\section*{Equilibrium cuprous level at a copper anode}

Copper metal in contact with cupric ions produces cuprous ions until the reaction
\begin{equation}
2\,\mathrm{Cu^+} \rightleftharpoons \mathrm{Cu^{2+}} + \mathrm{Cu}
\label{eq:disp}
\end{equation}
is at equilibrium. The seven problems below derive the resulting concentration of free $\mathrm{Cu^+}$ and apply it to a membrane-separated anolyte.

\textbf{Conventions.} Electrode potentials are reduction potentials on one common reference scale. The symbols $u$, $v$ and $h$ are the concentrations of free $\mathrm{Cu^+}$, $\mathrm{Cu^{2+}}$ and $\mathrm{H^+}$, each divided by 1 mol/L, so they are pure numbers. Activity coefficients are 1 unless a problem states otherwise, and copper metal, solid oxide and water have unit activity. The standard potential of $\mathrm{Cu^+/Cu}$ is $E_1^\circ$, and that of $\mathrm{Cu^{2+}/Cu^+}$ is $E_2^\circ$. The anode carries no current, and the temperature $T$ is uniform.

\subsection*{Problem 1. One metal, two couples}

A copper anode rests in a solution that contains both copper ions. Both couples are at equilibrium with the metal. Find the combination of $u$ and $v$ that the standard potentials fix.

\textbf{Solution.} Each couple transfers one electron. The Nernst equation for the cuprous/metal couple, $\mathrm{Cu^+}+e^-\rightleftharpoons\mathrm{Cu}$, is
\begin{equation}
E = E_1^\circ + \frac{RT}{F}\ln u .
\label{eq:n1}
\end{equation}
For the cupric/cuprous couple, $\mathrm{Cu^{2+}}+e^-\rightleftharpoons\mathrm{Cu^+}$, it is
\begin{equation}
E = E_2^\circ + \frac{RT}{F}\ln\frac{v}{u} .
\label{eq:n2}
\end{equation}
The metal has a single potential, so the two right-hand sides are equal:
\begin{equation}
E_1^\circ - E_2^\circ = \frac{RT}{F}\left(\ln\frac{v}{u}-\ln u\right) = \frac{RT}{F}\ln\frac{v}{u^2}.
\end{equation}
The ratio $v/u^2$ is the equilibrium constant $K$ of reaction (\ref{eq:disp}) as written from left to right. Hence
\begin{equation}
K = \frac{v}{u^2}, \qquad \ln K = \frac{F\,(E_1^\circ - E_2^\circ)}{RT}.
\label{eq:K}
\end{equation}
The factor in front of the potential difference is $F$, not $2F$: one $\mathrm{Cu^+}$ takes up the single electron that the other gives away.

\subsection*{Problem 2. The size of the constant}

A model copper system has the assumed standard potentials $E_1^\circ=$ 0.52 V and $E_2^\circ=$ 0.16 V at 298.15 K. Compute $K$. Then find the standard potential $E_3^\circ$ of the two-electron couple $\mathrm{Cu^{2+}/Cu}$, and rewrite $\ln K$ with it.

\textbf{Solution.} The thermal voltage $RT/F$ is 25.69 mV. The potential difference is 0.36 V, so equation (\ref{eq:K}) gives $\ln K=$ 14.01 and $K=$ 1.22 × 10⁶.

For the two-electron couple, add the two one-electron reductions. Their standard Gibbs energies are $-FE_1^\circ$ and $-FE_2^\circ$, and that of the sum is $-2FE_3^\circ$. Therefore
\begin{equation}
E_3^\circ = \frac{E_1^\circ+E_2^\circ}{2}.
\label{eq:luther}
\end{equation}
In the model this is 0.34 V. Elimination of $E_2^\circ=2E_3^\circ-E_1^\circ$ from equation (\ref{eq:K}) gives
\begin{equation}
\ln K = \frac{2F\,(E_1^\circ-E_3^\circ)}{RT}.
\end{equation}
A factor of 2 thus belongs to the difference taken with $E_3^\circ$, and a factor of 1 to the difference taken with $E_2^\circ$. Before a table of potentials is used, it must be clear which couple each entry describes.

\subsection*{Problem 3. From the constant to the cuprous level}

(a) Solve for the cuprous level at a given equilibrium cupric level. (b) By what factor does it change when the cupric level falls to one quarter? (c) Find the potential of the resting anode. (d) By what factor does the cuprous level change if $E_1^\circ-E_2^\circ$ is larger by an assumed 10 mV? (e) Generalise the result to activity coefficients $\gamma_1$ for $\mathrm{Cu^+}$ and $\gamma_2$ for $\mathrm{Cu^{2+}}$.

\textbf{Solution.} (a) Concentrations are positive, so equation (\ref{eq:K}) has one admissible root:
\begin{equation}
u = \sqrt{\frac{v}{K}} .
\label{eq:main}
\end{equation}
In molar units this reads $[\mathrm{Cu^+}]=\sqrt{[\mathrm{Cu^{2+}}]/K}$.

(b) The square root turns a factor of $1/4$ in $v$ into a factor of $1/2$ in $u$. The cuprous share $u/v=1/\sqrt{Kv}$ doubles at the same time. A more dilute cupric solution therefore has less free cuprous copper, but a larger cuprous share.

(c) Put equation (\ref{eq:main}) into equation (\ref{eq:n1}). With $\ln u=\tfrac12\ln v-\tfrac12\ln K$ and equation (\ref{eq:K}),
\begin{equation}
E = E_1^\circ-\frac{E_1^\circ-E_2^\circ}{2}+\frac{RT}{2F}\ln v
  = E_3^\circ+\frac{RT}{2F}\ln v .
\label{eq:rest}
\end{equation}
This is the Nernst equation of the two-electron couple. The cuprous intermediate leaves the rest potential consistent with a direct exchange between $\mathrm{Cu^{2+}}$ and metal.

(d) Let the potential difference grow by $\delta$. Then $K$ is multiplied by $\exp(F\delta/RT)$, and at fixed $v$ the cuprous level is multiplied by
\begin{equation}
\exp\left(-\frac{F\delta}{2RT}\right).
\end{equation}
For the assumed 10 mV this factor is 0.823.

(e) The Nernst equations contain activities, so $u$ becomes $\gamma_1u$ and $v$ becomes $\gamma_2v$. Equation (\ref{eq:main}) then reads
\begin{equation}
u = \frac{1}{\gamma_1}\sqrt{\frac{\gamma_2\,v}{K}} .
\end{equation}
The remaining problems return to $\gamma_1=\gamma_2=1$.

\subsection*{Problem 4. A closed solution starts without cuprous ions}

A closed, well-mixed solution starts with the cupric level $v_0$ and no $\mathrm{Cu^+}$. It has enough copper metal to reach equilibrium. No other copper species forms. Find $u$ and bound the error made by using $v_0$ in place of $v$ in equation (\ref{eq:main}).

\textbf{Solution.} Reaction (\ref{eq:disp}) runs from right to left. One $\mathrm{Cu^{2+}}$ and one metal atom give two $\mathrm{Cu^+}$, so
\begin{equation}
v = v_0-\frac{u}{2}.
\end{equation}
With $v=Ku^2$ this becomes
\begin{equation}
2Ku^2+u-2v_0=0 .
\end{equation}
The product of the two roots is $-v_0/K$, which is negative. One root is therefore positive:
\begin{equation}
u_0=\frac{\sqrt{1+16Kv_0}-1}{4K}.
\label{eq:closed}
\end{equation}
To compare it with the square-root formula, define $s=1/(4\sqrt{Kv_0})$. Equation (\ref{eq:closed}) is then
\begin{equation}
u_0=\sqrt{\frac{v_0}{K}}\left(\sqrt{1+s^2}-s\right).
\end{equation}
For positive $s$ the root $\sqrt{1+s^2}$ lies between 1 and $1+s$, so the bracket lies between $1-s$ and 1. The use of $v_0$ overestimates the cuprous level, and the excess is less than the fraction $s$ of $\sqrt{v_0/K}$. For the model constant and $v_0=$ 1, the bound $s$ is 0.023 percent.

\subsection*{Problem 5. How much acid keeps cuprous oxide away?}

Reaction (\ref{eq:disp}) contains no $\mathrm{H^+}$, so acid does not enter equation (\ref{eq:main}) directly. It does enter the equilibrium of solid cuprous oxide:
\begin{equation}
\mathrm{Cu_2O}+2\,\mathrm{H^+}\rightleftharpoons 2\,\mathrm{Cu^+}+\mathrm{H_2O}.
\label{eq:oxide}
\end{equation}
Write its equilibrium constant as $\kappa^2$. Find the acid level below which the solution of Problem 4 is supersaturated with oxide.

\textbf{Solution.} With unit activities for oxide and water, equilibrium requires $u^2/h^2=\kappa^2$, or
\begin{equation}
u=\kappa h .
\label{eq:sat}
\end{equation}
Away from equilibrium, the Gibbs energy of reaction (\ref{eq:oxide}) from left to right is
\begin{equation}
\Delta G = RT\ln\frac{u^2/h^2}{\kappa^2}=2RT\ln\frac{u}{\kappa h}.
\end{equation}
If $u>\kappa h$, then $\Delta G>0$. The reverse reaction lowers the Gibbs energy, and oxide precipitation is favoured. The solution of Problem 4 has $u=u_0$, so its threshold is
\begin{equation}
h_c=\frac{u_0}{\kappa}.
\label{eq:hc}
\end{equation}
At $h_0\ge h_c$ the initial acid $h_0$ suffices and equation (\ref{eq:closed}) describes the equilibrium. At $h_0<h_c$ oxide must be included in the balance.

\subsection*{Problem 6. Metal, oxide and solution together}

A closed solution starts with $v_0$, acid $h_0<h_c$, no $\mathrm{Cu^+}$ and no oxide. Its anions bind neither protons nor copper ions, cupric ions do not hydrolyse, and $\mathrm{OH^-}$ is left out of the balance. Find the free cuprous level and the amount of oxide at equilibrium.

\textbf{Solution.} Subtract reaction (\ref{eq:oxide}) from the reverse of reaction (\ref{eq:disp}). The oxide then forms by
\begin{equation}
\mathrm{Cu}+\mathrm{Cu^{2+}}+\mathrm{H_2O}\rightarrow\mathrm{Cu_2O}+2\,\mathrm{H^+}.
\end{equation}
Let $n$ be the moles of oxide formed per litre, divided by 1 mol/L. Each formula unit of oxide consumes one $\mathrm{Cu^{2+}}$ and releases two protons:
\begin{equation}
v=v_0-\frac{u}{2}-n,\qquad h=h_0+2n .
\label{eq:bal}
\end{equation}
Elimination of $n$ gives $2v+u+h=2v_0+h_0$, which is the conservation of positive charge in solution. Metal and oxide are both present, so $v=Ku^2$ and $h=u/\kappa$ hold together:
\begin{equation}
2Ku^2+b\,u-(2v_0+h_0)=0,\qquad b=1+\frac1\kappa .
\label{eq:three}
\end{equation}
The positive root is
\begin{equation}
u=\frac{\sqrt{b^2+8(2v_0+h_0)K}-b}{4K},
\label{eq:u3}
\end{equation}
and the oxide follows from
\begin{equation}
n=\frac12\left(\frac{u}{\kappa}-h_0\right).
\end{equation}
This amount is positive, as it must be. At $u=\kappa h_0$ the left side of equation (\ref{eq:three}) equals $2Kh_0^2\kappa^2+\kappa h_0-2v_0$. That is negative because $\kappa h_0<u_0$. The left side increases with $u$, so its root exceeds $\kappa h_0$, and $n>0$.

Oxide formation raises the acid level until equation (\ref{eq:sat}) is met. The relation $u=\sqrt{v/K}$ survives unchanged. The oxide acts on the free cuprous level through the cupric concentration $v$ alone.

\subsection*{Problem 7. The membrane-separated anolyte}

A membrane-separated anolyte starts with 1 mol/L $\mathrm{Cu^{2+}}$, 0.001 mol/L free $\mathrm{H^+}$ and no $\mathrm{Cu^+}$. The copper anode is at rest. In the model, no species crosses the membrane, and the anolyte contains no dissolved oxygen and no ligand for $\mathrm{Cu^+}$. The other premises are those of Problem 6. Use the potentials of Problem 2 and an assumed oxide constant $\kappa=$ 0.15. Find the free cuprous level, the final acid level, and the masses of oxide formed and metal consumed per litre.

\textbf{Solution.} \emph{Step 1: the direct estimate.} Equation (\ref{eq:main}) with the initial cupric level gives
\begin{equation}
[\mathrm{Cu^+}]\approx\sqrt{\frac{v_0}{K}}\ \mathrm{mol/L},
\end{equation}
which is 0.907 mmol/L.

\emph{Step 2: the acid test.} Equations (\ref{eq:closed}) and (\ref{eq:hc}) give a threshold of 6.04 mmol/L $\mathrm{H^+}$. The initial acid lies below it, so the equilibrium state contains oxide.

\emph{Step 3: the full balance.} Equation (\ref{eq:u3}) gives the right-hand column below. The middle column is the state of Problem 4, in which oxide formation is suppressed. All entries are in mmol per litre of anolyte.

\begin{center}
\begin{tabular}{lcc}
\hline
Species & Oxide suppressed & Full equilibrium \\
\hline
$\mathrm{Cu^{2+}}$ & 999.5 & 997.0 \\
Free $\mathrm{Cu^+}$ & 0.9063 & 0.9052 \\
$\mathrm{H^+}$ & 1.00 & 6.03 \\
$\mathrm{Cu_2O}$ & 0 & 2.52 \\
\hline
\end{tabular}
\end{center}

The direct estimate exceeds the full result by 0.15 percent. For this model anolyte, the square-root formula with the initial cupric level thus gives the free cuprous concentration to better than half a percent, even though oxide forms.

\emph{Step 4: the masses.} The oxide amounts to 0.360 g per litre. Metal is consumed both for the free cuprous ions and for the oxide. By the stoichiometry of Problems 4 and 6, its amount is $u/2+n$ in mol per litre, or 0.189 g per litre.

\emph{Step 5: the potential check.} Equation (\ref{eq:n1}) with the final $u$ and equation (\ref{eq:rest}) with the final $v$ both give a rest potential of 0.3400 V. The two couples agree, as Problem 1 requires.

The free cuprous level and the total cuprous inventory are different quantities here. Equilibrium with metal and $\mathrm{Cu^{2+}}$ fixes the first. The second also includes two cuprous ions for each formula unit of oxide, and it depends on the initial acid. In this model, a start with at least the threshold acid of Step 2 prevents the oxide but leaves the free level at $\sqrt{v/K}$.

Step 2, the acid test, is extended here to a range of initial acid levels: the plot shows the free $\mathrm{Cu^+}$ and the total cuprous inventory at equilibrium, with the potentials of Problem 2, $v_0=$ 1 and $\kappa=$ 0.15 held fixed. The total falls as the initial acid rises and meets the free level at the threshold of 6.04 mmol/L, above which no oxide forms. The free level stays almost constant over the whole range.

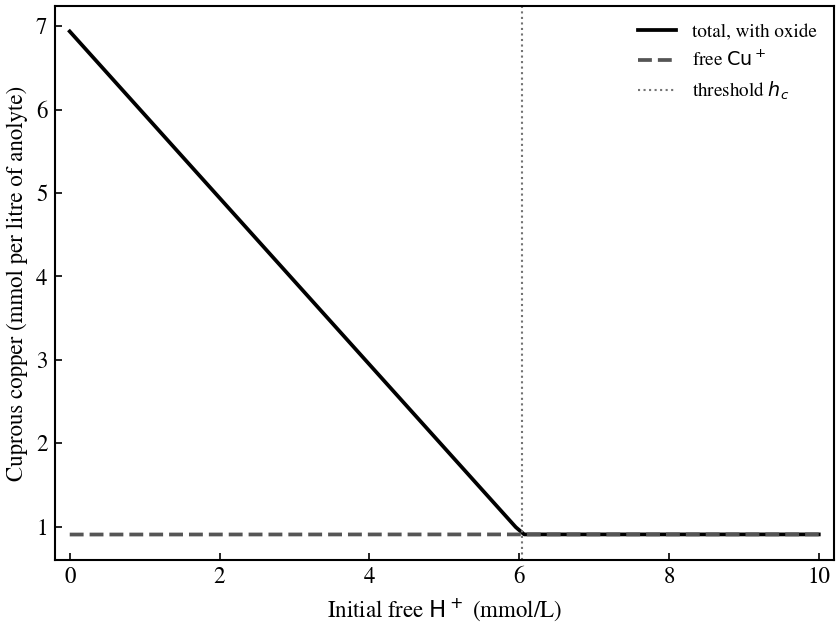

